# Why does Hartree theory miss the Néel temperature by a finite factor even as $U\to 0$?

## Question

I am studying the half-filled Hubbard model on the hypercubic lattice in infinite dimensions. The Hartree approximation gives a gap parameter and a Néel temperature proportional to $\exp[-1/(N_0U)]$, where $N_0=N(0)$ is the density of states per spin at the band centre. The next term of the self-energy is of order $U^2$, so I expected the ratio of the corrected values to the Hartree values to tend to one as $U\to0$. Yet the limit of this ratio, the van Dongen factor $q$, is supposed to be smaller than one.

How can a higher-order term leave a finite factor behind? Why does a particle-particle bubble turn up in a magnetic problem, why do the gap and $T_N$ get the same factor, and what is its value for the Gaussian density of states? I would like to see the frequency dependence of the self-energy dealt with rather than dropped.

## Answer

The Néel scale is exponential in $1/U$, so a term of order $U^0$ added to $1/U$ multiplies it by a constant. The second-order self-energy supplies such a term. It replaces $1/U$ by $1/U+\chi_{\rm loc}$, where $\chi_{\rm loc}$ is the static local particle-particle bubble of the free band. The gap parameter and the Néel temperature then acquire the common factor $q=\exp(-\chi_{\rm loc}/N_0)$.

### 1. Premises and conventions

Set $\hbar=k_B=1$ and $\beta=1/T$, and take the lattice constant as the unit of length. The Hamiltonian is

$$H=-t\sum_{\langle ij\rangle,\sigma}\left(c^\dagger_{i\sigma}c_{j\sigma}+\text{h.c.}\right)+U\sum_i\left(n_{i\uparrow}-\tfrac12\right)\left(n_{i\downarrow}-\tfrac12\right),\tag{1}$$

with $U>0$ and each nearest-neighbour bond counted once. In this form, zero chemical potential means half filling. The spin index takes the values $\sigma=\pm1$.

In $d$ dimensions the hopping is scaled as $t=t^*/\sqrt{2d}$. The band energy $\varepsilon_{\mathbf k}=-2t\sum_{a=1}^d\cos k_a$ is a sum of $d$ independent terms, each with mean zero and variance $2t^2$ over the Brillouin zone. By the central limit theorem the density of states per site and spin becomes, for $d\to\infty$,

$$N(\varepsilon)=N_0\,e^{-\varepsilon^2/2t^{*2}},\qquad N_0=\frac{1}{\sqrt{2\pi}\,t^*}.\tag{2}$$

The dimensionless coupling is $u=N_0U$. With $\mathbf Q=(\pi,\dots,\pi)$ the band obeys $\varepsilon_{\mathbf k+\mathbf Q}=-\varepsilon_{\mathbf k}$, and $\eta_i=e^{i\mathbf Q\cdot\mathbf R_i}=\pm1$ labels the two sublattices.

The local Green function is $G_{i\sigma}(\tau)=-\langle \mathcal T c_{i\sigma}(\tau)c^\dagger_{i\sigma}(0)\rangle$, with transform $G(i\nu)=\int_0^\beta d\tau\,e^{i\nu\tau}G(\tau)$. The frequencies $\nu$ are odd multiples of $\pi T$, and at $T=0$ the sum $T\sum_\nu$ stands for $\int d\nu/2\pi$.

The derivation rests on three premises.

1. The limit $d\to\infty$ is taken first. For an on-site interaction and the hopping scaled as above, the locality theorem of infinite dimensions applies: the self-energy is site-diagonal and equals the sum of the skeleton diagrams built from the full local Green function.
2. The skeleton series is kept through order $U^2$. The resulting equations are solved by iteration around a frequency-independent staggered field, whose size is fixed self-consistently, and then the limit $u\to0$ is taken.
3. The ordered state is the collinear two-sublattice Néel state that continues the Hartree solution, with a staggered field of one sign at all frequencies. It is invariant under a spin flip combined with a shift by one site, and under the particle-hole map $c_{i\sigma}\to\eta_ic^\dagger_{i,-\sigma}$, which preserves both $H$ and $n_{i\uparrow}-n_{i\downarrow}$.

### 2. Dyson's equation in the Néel state

By the first symmetry, $G_{i\sigma}$ depends on site and spin through the product $s=\sigma\eta_i$. The second gives $G_{i\sigma}(\tau)=-G_{i,-\sigma}(-\tau)$. Together they imply

$$G_{i\sigma}(\tau)=g(\tau)+s f(\tau),\qquad g(-\tau)=-g(\tau),\qquad f(-\tau)=f(\tau).\tag{3}$$

Since $G(\tau)$ is real, $g(i\nu)$ is imaginary and odd in $\nu$, while $f(i\nu)$ is real and even. The self-energy has the same symmetries, so it can be written with two real, even functions $Z$ and $\Delta$:

$$\Sigma_{i\sigma}(i\nu)=i\nu\,[1-Z(\nu)]-s\,\Delta(\nu).\tag{4}$$

The staggered term couples $\mathbf k$ to $\mathbf k+\mathbf Q$. In the space of these two states, with $\varepsilon=\varepsilon_{\mathbf k}$, Dyson's equation $G^{-1}=i\nu-\varepsilon-\Sigma$ is solved by

$$\begin{pmatrix}i\nu Z-\varepsilon&\sigma\Delta\\ \sigma\Delta&i\nu Z+\varepsilon\end{pmatrix}^{-1}=\frac{1}{\nu^2Z^2+\varepsilon^2+\Delta^2}\begin{pmatrix}-i\nu Z-\varepsilon&\sigma\Delta\\ \sigma\Delta&-i\nu Z+\varepsilon\end{pmatrix}.$$

The local Green function is the zone average of the diagonal element plus $\eta_i$ times the zone average of the off-diagonal element. The term odd in $\varepsilon$ drops out because $N(\varepsilon)$ is even, which leaves

$$g(i\nu)=-i\nu Z K,\qquad f(i\nu)=\Delta K,\qquad K(\nu)=\int\frac{N(\varepsilon)\,d\varepsilon}{\nu^2Z(\nu)^2+\varepsilon^2+\Delta(\nu)^2}.\tag{5}$$

The function $g(\tau)$ is odd and carries the unit jump of $G$ at $\tau=0$, so $g(0^-)=\tfrac12$. The occupation is therefore $\langle n_{i\sigma}\rangle=G_{i\sigma}(0^-)=\tfrac12+sf(\tau=0)$, and the staggered moment is

$$m=\eta_i\langle n_{i\uparrow}-n_{i\downarrow}\rangle=2T\sum_\nu K(\nu)\Delta(\nu).\tag{6}$$

### 3. The Hartree solution

The interaction couples opposite spins, so the first-order self-energy is the Hartree term

$$\Sigma^{(1)}_{i\sigma}=U\left(\langle n_{i,-\sigma}\rangle-\tfrac12\right)=-s\,U\,T\sum_\nu K(\nu)\Delta(\nu).$$

Comparison with (4) gives $Z=1$ and a constant $\Delta=\Delta_0=Um/2$. Put $E=\sqrt{\varepsilon^2+\Delta_0^2}$. The propagator has poles at $\pm E$, so $\Delta_0$ is half the gap; I call it the gap parameter. Dividing the self-consistency condition by $U\Delta_0$ and using $T\sum_\nu(\nu^2+E^2)^{-1}=\tanh(E/2T)/2E$ gives

$$\frac1U=L(T,\Delta_0),\qquad L(T,\Delta_0)=\int_0^\infty d\varepsilon\,N(\varepsilon)\,\frac{\tanh(E/2T)}{E}.\tag{7}$$

The inequality $\tanh x\le\min(1,x)$ gives $L\le 1/(2\Delta_0)$ and $L\le1/(4T)$. Any solution with $L\to\infty$ therefore has both $T\to0$ and $\Delta_0\to0$.

To evaluate $L$ in this limit, split the integral at an energy $a$ with $T,\Delta_0\ll a\ll t^*$. Above $a$, the hyperbolic tangent tends to one and $E$ to $\varepsilon$. The exponential integral $\mathrm E_1(x)\simeq-\gamma-\ln x$, with Euler's constant $\gamma$, then gives

$$\int_a^\infty\frac{N(\varepsilon)}{\varepsilon}\,d\varepsilon=\frac{N_0}{2}\,\mathrm E_1\!\left(\frac{a^2}{2t^{*2}}\right)\simeq N_0\ln\frac Wa,\qquad W=\sqrt2\,e^{-\gamma/2}\,t^*.$$

Below $a$, the density of states tends to $N_0$. At $T=0$ the remaining integral is $\operatorname{arsinh}(a/\Delta_0)\simeq\ln(2a/\Delta_0)$. At $\Delta_0=0$ it is the BCS integral $\int_0^a d\varepsilon\,\tanh(\varepsilon/2T)/\varepsilon\simeq\ln(2e^\gamma a/\pi T)$. In both cases $a$ cancels from the sum of the two parts:

$$L(0,\Delta_0)\simeq N_0\ln\frac{2W}{\Delta_0},\qquad L(T,0)\simeq N_0\ln\frac{2e^\gamma W}{\pi T}.\tag{8}$$

The Néel temperature is the temperature at which the solution $\Delta_0$ goes to zero. The Hartree values of the ground-state gap parameter and of the Néel temperature are thus

$$\Delta^{\rm H}_{\rm gs}=2W e^{-1/u},\qquad T_N^{\rm H}=\frac{2e^\gamma}{\pi}\,W e^{-1/u}.\tag{9}$$

The same splitting gives a scaling law for general $T$ and $\Delta_0$. In the lower part, multiplying both by a fixed number $\lambda$ is equivalent to dividing $a$ by $\lambda$. The integrand equals $N_0/\varepsilon$ near the upper end, so

$$L(\lambda T,\lambda\Delta_0)\simeq L(T,\Delta_0)-N_0\ln\lambda.\tag{10}$$

Equations (8) and (10) hold up to terms that vanish as $T/t^*$ and $\Delta_0/t^*$ go to zero. By (10), a finite shift of $L$ rescales $T$ and $\Delta_0$ by a finite factor. To find the prefactor of the exponential, we therefore need the condition on $L$ through order $U^0$, one order beyond (7).

### 4. The second-order diagram

The skeleton diagram of second order has two vertices joined by three lines:

$$\Sigma^{(2)}_{i\sigma}(\tau)=-U^2\,G_{i\sigma}(\tau)\,G_{i,-\sigma}(\tau)\,G_{i,-\sigma}(-\tau).\tag{11}$$

An isolated site fixes the sign and the factor. Its Green function $\tfrac12\sum_\pm(i\nu\pm U/2)^{-1}$ corresponds to $\Sigma=U^2/(4i\nu)$. Equation (11) with the free values $G(\tau)=-\tfrac12$ and $G(-\tau)=\tfrac12$ for $0<\tau<\beta$ gives $\Sigma(\tau)=-U^2/8$, whose transform is the same $U^2/(4i\nu)$.

By (3), the three lines in (11) are $g+sf$, $g-sf$ and $-g-sf$, all at time $\tau$. Hence

$$\Sigma^{(2)}_{i\sigma}(\tau)=U^2P(\tau)\,[g(\tau)+sf(\tau)],\qquad P(\tau)=g^2-f^2=G_{i\uparrow}(\tau)\,G_{i\downarrow}(\tau).\tag{12}$$

The function $P$ consists of two lines of opposite spin running in the same direction. It is the local particle-particle bubble.

The origin of this bubble is visible in the part of (11) that is linear in $f$, where each of the three lines in turn carries the staggered component. If the first line carries it, the other two form a particle-hole bubble $g(\tau)g(-\tau)$, and the contribution is $+sU^2g^2f$. If the second line carries it, the other two again form a particle-hole bubble, but the spin is reversed and the contribution is $-sU^2g^2f$. These two cancel. If the third line carries it, the other two form the particle-particle bubble $g(\tau)^2$, and the contribution $+sU^2g^2f$ survives.

The function $P$ is even and has period $\beta$, so its transform is

$$\Pi(\omega)=\int_{-\beta/2}^{\beta/2}d\tau\,\cos(\omega\tau)\,P(\tau).\tag{13}$$

A product in time is a convolution in frequency. Adding (12) to the Hartree term and comparing the part proportional to $s$ with (4) gives the gap equation

$$\Delta(\nu)=T\sum_{\nu'}\left[U-U^2\,\Pi(\nu-\nu')\right]K(\nu')\,\Delta(\nu').\tag{14}$$

The part independent of $s$ gives

$$Z(\nu)-1=-\frac{U^2}{\nu}\int_{-\beta/2}^{\beta/2}d\tau\,\sin(\nu\tau)\,P(\tau)\,g(\tau).\tag{15}$$

I use (13) to define $\Pi$ for every real $\omega$. Equation (14) then defines $\Delta(\nu)$ for every real $\nu$, and the gap parameter is $\Delta_0=\Delta(0)$.

### 5. Bounds on the bubble

Following premise 2, evaluate $P$ and the right side of (15) with the starting propagators, which have $Z=1$ and a constant $\Delta_0$. The value of $\Delta_0$ is left free. Transforming (5) to imaginary time gives, for $0<\tau<\beta$,

$$\begin{aligned}g(\tau)&=-\int d\varepsilon\,N(\varepsilon)\,\frac{\cosh[E(\beta/2-\tau)]}{2\cosh(\beta E/2)},\\ f(\tau)&=\int d\varepsilon\,N(\varepsilon)\,\frac{\Delta_0}{E}\,\frac{\sinh[E(\beta/2-\tau)]}{2\cosh(\beta E/2)}.\end{aligned}\tag{16}$$

For $0<\tau\le\beta/2$ the fraction in $g$ is at most $\tfrac12$, and it is also at most $e^{-E\tau}\le e^{-|\varepsilon|\tau}$. The integrand of $f$ is smaller in magnitude than that of $g$, because $\Delta_0\le E$ and $\sinh\le\cosh$. With $N(\varepsilon)\le N_0$ it follows that, for $|\tau|\le\beta/2$,

$$|f|\le|g|\le\min\left(\frac12,\frac{2N_0}{|\tau|}\right),\qquad 0\le P\le\min\left(\frac14,\frac{4N_0^2}{\tau^2}\right).\tag{17}$$

The two branches of each bound meet at $|\tau|=4N_0$. Integrating them over the whole time axis gives three estimates that hold uniformly in $T$ and $\Delta_0$.

**The bubble is bounded.** From (13),

$$|\Pi(\omega)|\le\Pi(0)\le4N_0.\tag{18}$$

**The bubble is continuous in frequency.** Use $|\cos x-\cos y|\le\min(2,|x-y|)\le\sqrt{2|x-y|}$ together with $\int d\tau\,|\tau|^{1/2}P\le\tfrac{32}{3}N_0^{3/2}$. Combining this with (18) for large frequency differences gives

$$|\Pi(\omega)-\Pi(\omega')|\le C N_0\,b(\omega-\omega'),\qquad b(\omega)=\min\left(1,\sqrt{N_0|\omega|}\right),\tag{19}$$

where $C=32\sqrt2/3$.

**The factor $Z$ differs from one at second order.** Inserting $|\sin\nu\tau|\le|\nu\tau|$ in (15) gives

$$|Z(\nu)-1|\le U^2\int d\tau\,|\tau|\,|g|^3\le6u^2.\tag{20}$$

One further estimate identifies the sums that contain no logarithm. Up to factors $1+O(u^2)$ from $Z$, the kernel in (5) obeys $K\le\pi N_0/|\nu|$, obtained by replacing $N$ by $N_0$ and dropping $\Delta$. It also obeys $K\le1/\nu^2$, obtained by dropping $\varepsilon$ and $\Delta$ from the denominator. The product $Kb$ is therefore bounded by a decreasing function that behaves as $|\nu|^{-1/2}$ at small and as $\nu^{-2}$ at large frequency, and this function is integrable. A fermionic Matsubara sum of a positive decreasing function of $|\nu|$ is at most twice the corresponding integral, so

$$B\equiv T\sum_\nu K(\nu)\,b(\nu)=O(N_0)\tag{21}$$

uniformly in $T$ and $\Delta_0$. The sum of $K$ alone diverges logarithmically, as (8) shows, but a factor $b(\nu)$ removes the divergence.

### 6. Solving the gap equation

Write $\Delta(\nu)=\Delta_0[1+\varphi(\nu)]$, so that $\varphi(0)=0$. After division by $\Delta_0$ the equations below cover the ordered phase and also its boundary $\Delta_0\to0$. At $\nu=0$, equation (14) reads

$$1=T\sum_{\nu'}\left[U-U^2\Pi(\nu')\right]K(\nu')\,[1+\varphi(\nu')].\tag{22}$$

Define $S=T\sum_\nu K(1+\varphi)$. Its terms are positive by premise 3, and by (18) the first bracket in (22) lies between $U(1-4u)$ and $U(1+4u)$. For $u<\tfrac14$ this gives

$$\frac{1}{1+4u}\le US\le\frac{1}{1-4u}.\tag{23}$$

Thus $S$ is of order $1/U$, and a term of order $U^2$ in the kernel of (14) contributes at relative order $U$.

**Frequency dependence.** Subtracting (22) from (14) divided by $\Delta_0$ removes the Hartree term:

$$\varphi(\nu)=-U^2\,T\sum_{\nu'}\left[\Pi(\nu-\nu')-\Pi(-\nu')\right]K(\nu')\,[1+\varphi(\nu')].$$

With (19) and (23),

$$|\varphi(\nu)|\le U^2CN_0\,b(\nu)\,S\le\frac{Cu}{1-4u}\,b(\nu).\tag{24}$$

The frequency dependence of the staggered field is of order $u$, and it carries the factor $b(\nu)$ that removes the logarithm.

**Separating the logarithm.** In (22), write $\Pi(\nu')=\Pi(0)-[\Pi(0)-\Pi(\nu')]$ and define $\tilde L=T\sum_\nu K(\nu)$. Then

$$1=\left[U-U^2\Pi(0)\right]\tilde L+R,\tag{25}$$

with the remainder

$$R=\left[U-U^2\Pi(0)\right]T\sum_\nu K\varphi+U^2\,T\sum_\nu\left[\Pi(0)-\Pi(\nu)\right]K\,(1+\varphi).$$

By (24), the first term of $R$ is of order $UuB$. By (19), the second is of order $U^2N_0B$. Equation (21) then gives $R=O(u^2)$. The term $U^2\Pi(0)\tilde L$ in (25) is of order $u$, so it has to be kept.

**Replacing $\tilde L$ by $L$.** The sum $\tilde L$ differs from the Hartree function $L(T,\Delta_0)$ because its denominator contains $Z(\nu)$ and $\varphi(\nu)$. By (20), $Z$ changes each term by a relative amount $O(u^2)$. Since $\tilde L$ is of order $1/U$, this changes the sum by $O(u^2/U)=O(uN_0)$. By (24), $\varphi$ changes each term by a relative amount $O(u)\,b(\nu)$, which changes the sum by $O(uB)=O(uN_0)$. Hence $\tilde L=L(T,\Delta_0)+O(uN_0)$.

Solving (25) for $\tilde L$ and expanding the denominator now gives

$$L(T,\Delta_0)=\frac{1-R}{U\,[1-U\Pi(0)]}+O(uN_0)=\frac1U+\Pi(0)+O(uN_0).\tag{26}$$

**Feeding the solution back.** By (20) and (24), the corrected $g(i\nu)$ and $f(i\nu)$ differ from the starting ones by relative amounts $O(u)$. Parseval's theorem gives $\Pi(0)=T\sum_\nu\left(|g(i\nu)|^2-f(i\nu)^2\right)$, and each of these two sums is at most $4N_0$ by (17). Using the corrected propagators in the bubble therefore changes $\Pi(0)$ by $O(uN_0)$, which lies within the remainder of (26).

Equation (26) also survives beyond premise 2 under the following condition. Suppose the higher skeleton diagrams add to the kernel of (14) a term bounded by a constant times $U^3N_0^2$, and leave $Z-1$ of order $u^2$. By (23), such a term changes the right side of (22), and the function $\varphi$, by $O(u^2)$. Both changes are absorbed in $R$.

### 7. The limit of weak coupling

Equations (18) and (26) show that $L\to\infty$ as $u\to0$, so $T$ and $\Delta_0$ go to zero throughout the ordered phase. At fixed $\tau>0$, equation (16) then gives

$$f(\tau)\to0,\qquad g(\tau)\to g_0(\tau)=-\int_0^\infty d\varepsilon\,N(\varepsilon)\,e^{-\varepsilon\tau}.$$

The bound (17) is integrable and independent of $T$ and $\Delta_0$. By dominated convergence, $\Pi(0)$ tends to

$$\chi_{\rm loc}=2\int_0^\infty d\tau\,g_0(\tau)^2=2\int_0^\infty\!d\varepsilon\int_0^\infty\!d\varepsilon'\,\frac{N(\varepsilon)N(\varepsilon')}{\varepsilon+\varepsilon'}.\tag{27}$$

This is the static local particle-particle bubble of the free band at zero temperature, defined for one pair of lines with no spin sum. The gap equation becomes

$$L(T,\Delta_0)=\frac1U+\chi_{\rm loc}+o(1),\tag{28}$$

where $o(1)$ vanishes as $u\to0$. This is the Hartree equation (7) with $U$ replaced by $U_{\rm eff}$, where $1/U_{\rm eff}=1/U+\chi_{\rm loc}$.

Let $(T,\Delta_0)$ solve the Hartree equation. By (10), the pair $(qT,q\Delta_0)$ has $L=1/U-N_0\ln q$, so it solves (28) when $-N_0\ln q=\chi_{\rm loc}$. The remainder in (28) multiplies the scale by a factor that tends to one. The whole curve of $\Delta_0$ against $T$ is therefore the Hartree curve with both axes scaled by $q$, and at its two ends

$$\boxed{\;\lim_{U\to0}\frac{\Delta_{\rm gs}}{\Delta^{\rm H}_{\rm gs}}=\lim_{U\to0}\frac{T_N}{T_N^{\rm H}}=q=\exp\left(-\frac{\chi_{\rm loc}}{N_0}\right)\;}\tag{29}$$

The integrand of (27) is positive, so $q<1$. The relative reduction of the coupling is $U\chi_{\rm loc}$ to leading order and vanishes with $U$. It acts on the exponent $1/(N_0U)$, which diverges at the same rate, and their product is the constant $\chi_{\rm loc}/N_0$.

Two further results follow. The factor $q$ cancels from the ratio of gap to Néel temperature, so (9) gives $2\Delta_{\rm gs}/T_N\to2\pi e^{-\gamma}$ with or without the second-order term. Equations (6) and (23) give $m=2\Delta_0S=(2\Delta_0/U)[1+O(u)]$, so the ground-state moment is reduced by the same factor $q$.

### 8. The bubble for the Gaussian density of states

Insert (2) into (27) and use polar coordinates, $\varepsilon=r\cos\theta$ and $\varepsilon'=r\sin\theta$. The factor $r$ of the area element cancels the factor $r$ in the denominator, and the integral separates:

$$\chi_{\rm loc}=2N_0^2\int_0^\infty dr\,e^{-r^2/2t^{*2}}\int_0^{\pi/2}\frac{d\theta}{\cos\theta+\sin\theta}.$$

The radial integral is $t^*\sqrt{\pi/2}=1/(2N_0)$. In the angular integral, put $\psi=\theta-\pi/4$, so that $\cos\theta+\sin\theta=\sqrt2\cos\psi$:

$$\frac1{\sqrt2}\int_{-\pi/4}^{\pi/4}\frac{d\psi}{\cos\psi}=\sqrt2\,\Big[\ln(\sec\psi+\tan\psi)\Big]_0^{\pi/4}=\sqrt2\,\ln\left(1+\sqrt2\right).$$

The hopping scale drops out of the ratio $\chi_{\rm loc}/N_0$, and

$$\frac{\chi_{\rm loc}}{N_0}=\sqrt2\,\ln\left(1+\sqrt2\right),\qquad q=\left(1+\sqrt2\right)^{-\sqrt2}.\tag{30}$$

Numerically, $\chi_{\rm loc}/N_0$ = 1.246 and $q$ = 0.288.

### 9. Numerical illustration

Take a model hypercubic lattice with the assumed parameters $t^*$ = 1 eV and $U$ = 0.4 eV. Then $N_0$ = 0.399 eV⁻¹, the coupling is $u$ = 0.160, and $W$ = 1.06 eV. Equation (30) gives $\chi_{\rm loc}$ = 0.497 eV⁻¹.

The table evaluates the limiting formulas (9) and (29) at this coupling, that is, with the remainder in (28) set to zero. The moment is taken from $m=2\Delta_{\rm gs}/U$, and temperatures are converted to kelvin with $k_B$.

| Quantity | Hartree | With the local bubble |
|---|---|---|
| Inverse coupling (eV⁻¹) | 2.50 | 3.00 |
| Exponent, $1/(N_0U)$ or $1/(N_0U_{\rm eff})$ | 6.27 | 7.51 |
| Gap parameter $\Delta_{\rm gs}$ (meV) | 4.02 | 1.16 |
| Néel temperature $T_N$ (K) | 26.5 | 7.61 |
| Ground-state moment $m$ | 0.0201 | 0.00579 |
| $2\Delta_{\rm gs}/k_BT_N$ | 3.53 | 3.53 |

In this model the bubble lowers the coupling by 17 per cent, to $U_{\rm eff}$ = 0.334 eV, and lowers the gap parameter, the moment and the Néel temperature by 71 per cent. As $U\to0$ the first percentage goes to zero, while the second keeps the value fixed by (30).

The Néel temperature from the limiting formulas (9) and (29) is plotted on a logarithmic scale against $1/u$ at fixed $t^*$ = 1 eV, with the coupling of the table marked. The bubble shifts the Hartree line to the left by $\chi_{\rm loc}/N_0$ = 1.246, which is the same as lowering it by the factor $q$ = 0.288. The two lines are parallel, so their ratio stays at $q$ however far one moves to the right, towards $U\to0$.

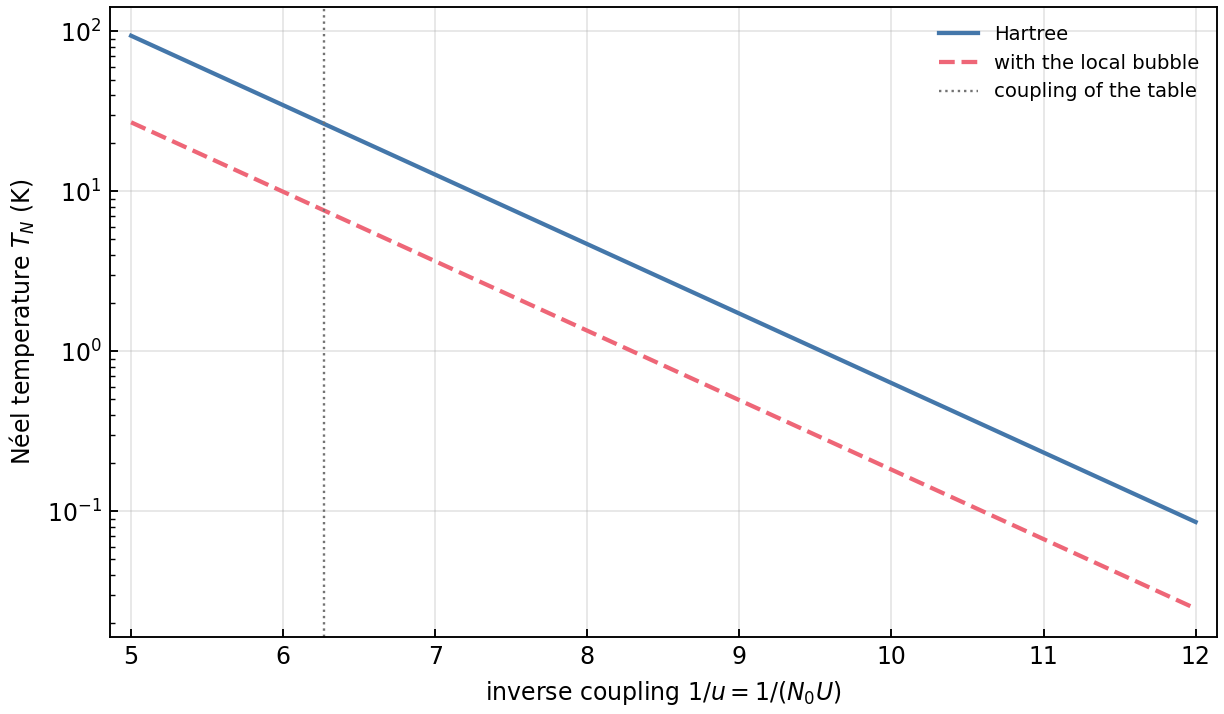

